Dear colleague,

Your question is whether bismuth repels or attracts nickel in liquid tin saturated with Ni$_3$Sn$_4$. The solubilities below, made for this exercise and rounded as data are, settle it for a model melt at 523 K and fixed pressure.

| $x_{\rm Bi}$ | dissolved Ni (at.%) |
|---|---|
| 0 | 0.301 |
| 0.1 | 0.316 |
| 0.2 | 0.340 |
| 0.3 | 0.363 |
| 0.4 | 0.400 |

Each nickel value has an independent relative standard error $\sigma$ of 0.5 %, rounding included. The bismuth fractions are taken as free of error. **Find the interaction coefficient $\varepsilon$ of Ni with Bi, the Sn–Bi interaction parameter $w$, and the solubility $x_0$ without bismuth, each with its standard error.**

**The model**

Let $x=x_{\rm Bi}$ be the mole fraction of bismuth in the liquid. I assume that the solid is pure, stoichiometric Ni$_3$Sn$_4$, that it stays the equilibrium solid at every composition in the table, and that the liquid is a regular solution:

$$\frac{G^{\rm E}}{RT}=a\,x_{\rm Ni}x_{\rm Sn}+b\,x_{\rm Ni}x_{\rm Bi}+w\,x_{\rm Sn}x_{\rm Bi}.$$

Here $G^{\rm E}$ is the molar excess Gibbs energy, and activities refer to the pure liquids. Differentiating the total excess energy with respect to the amounts of Ni and Sn, and then letting $x_{\rm Ni}\to0$, gives

$$\ln\gamma_{\rm Ni}=a+\varepsilon x+wx^2,\qquad \ln\gamma_{\rm Sn}=wx^2,\qquad \varepsilon=b-a-w.$$

Thus $\varepsilon=\partial\ln\gamma_{\rm Ni}/\partial x_{\rm Bi}$ at infinite dilution in tin, which is Wagner's definition. Positive $\varepsilon$ means that bismuth raises the activity coefficient of nickel; I call this repulsion.

At fixed temperature and pressure the solid has a fixed Gibbs energy, so $3\ln a_{\rm Ni}+4\ln a_{\rm Sn}$ is constant. To leading order in $x_{\rm Ni}$, $x_{\rm Sn}=1-x$. Subtracting the equilibrium condition at $x=0$ and dividing by 3 gives

$$\ln\frac{x_{\rm Ni}}{x_0}=-\varepsilon x-\frac43\ln(1-x)-\frac73wx^2.$$

The initial slope is therefore

$$\left.\frac{d\ln x_{\rm Ni}}{dx}\right|_{x=0}=\frac43-\varepsilon.$$

The term $4/3$ comes from the dilution of tin: a lower tin activity must be balanced by a higher nickel activity. For a compound M$_m$Sn$_n$ the same steps give $n/m-\varepsilon$.

**From data to parameters**

Number the rows $i=0,\dots,4$, with $x_i=ih$ and $h=$ 0.1. Moving the known dilution term to the left defines

$$y_i=\ln x_{{\rm Ni},i}+\frac43\ln(1-x_i)=\ln x_0-\varepsilon x_i-\frac73wx_i^2.$$

This is a parabola in $x$. With $u=i-2$, the functions $1$, $u$ and $u^2-2$ are orthogonal over the five points, and their sums of squares are 5, 10 and 14. The least-squares parabola is $c_0+c_1u+c_2(u^2-2)$, where

$$c_0=\frac{\sum y_i}{5},\qquad c_1=\frac{\sum u\,y_i}{10},\qquad c_2=\frac{\sum(u^2-2)y_i}{14}.$$

Matching its value, slope and curvature at $u=-2$ to the model gives

$$\ln x_0=c_0-2c_1+2c_2,\qquad \varepsilon=\frac{4c_2-c_1}{h},\qquad w=-\frac{3c_2}{7h^2}.$$

**How the errors carry through**

To first order, a relative error in $x_{\rm Ni}$ is an absolute error in $y$. Hence $c_0$, $c_1$ and $c_2$ are uncorrelated, with variances $\sigma^2/5$, $\sigma^2/10$ and $\sigma^2/14$, and

$$\sigma_{\ln x_0}=\sigma\sqrt{\frac{31}{35}},\qquad \sigma_\varepsilon=\frac{\sigma}{h}\sqrt{\frac{87}{70}},\qquad \sigma_w=\frac{3\sigma}{7\sqrt{14}\,h^2}.$$

Both $\varepsilon$ and $w$ contain $c_2$, with opposite signs. Their covariance is $-6\sigma^2/(49h^3)$ and their correlation coefficient is $-4\sqrt{5/87}=$ -0.96.

A common calibration factor on all nickel readings adds a constant to every $y_i$. Since $\sum u=\sum(u^2-2)=0$, it changes $x_0$ but neither $\varepsilon$ nor $w$.

**The answer**

| parameter | value | standard error |
|---|---|---|
| $x_0$ (at.%) | 0.301 | 0.001 |
| $\varepsilon$ | 0.81 | 0.06 |
| $w$ | 0.19 | 0.06 |

In energy units, $wRT$ is 830 J/mol, with a standard error of 250 J/mol.

The squared residuals, divided by $\sigma^2$, sum to 2.8. Five data and three parameters leave two degrees of freedom, so for Gaussian errors the expected sum is 2 with standard deviation 2. The fit lies within that spread.

The initial slope $4/3-\varepsilon$ is 0.52, with the same standard error as $\varepsilon$. Both the slope and $\varepsilon$ are positive by more than two standard errors. In this model melt, then, bismuth repels nickel and yet raises its solubility, because the dilution of tin outweighs the repulsion. Reading the slope as $-\varepsilon$ would have given -0.52 and turned the repulsion into an attraction.

Splitting $\ln(x_{\rm Ni}/x_0)$ into the dilution term $-\frac43\ln(1-x)$ and the interaction terms $-\varepsilon x-\frac73wx^2$ gives the curves plotted here against $x$, at 523 K and with the fitted $x_0$, $\varepsilon$ and $w$. The interactions pull the solubility down, but the dilution of tin raises it by more, so their sum, which follows the data, rises with $x$.

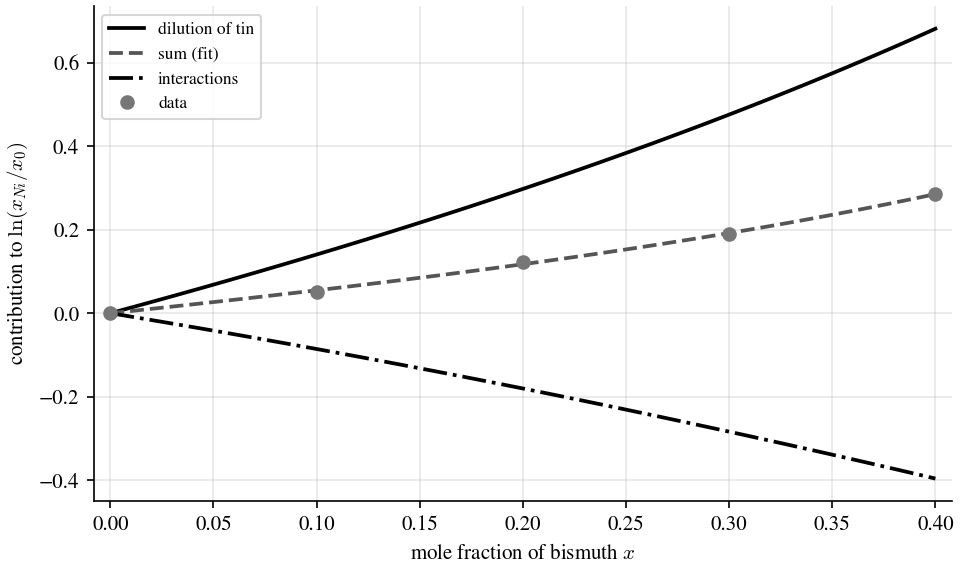

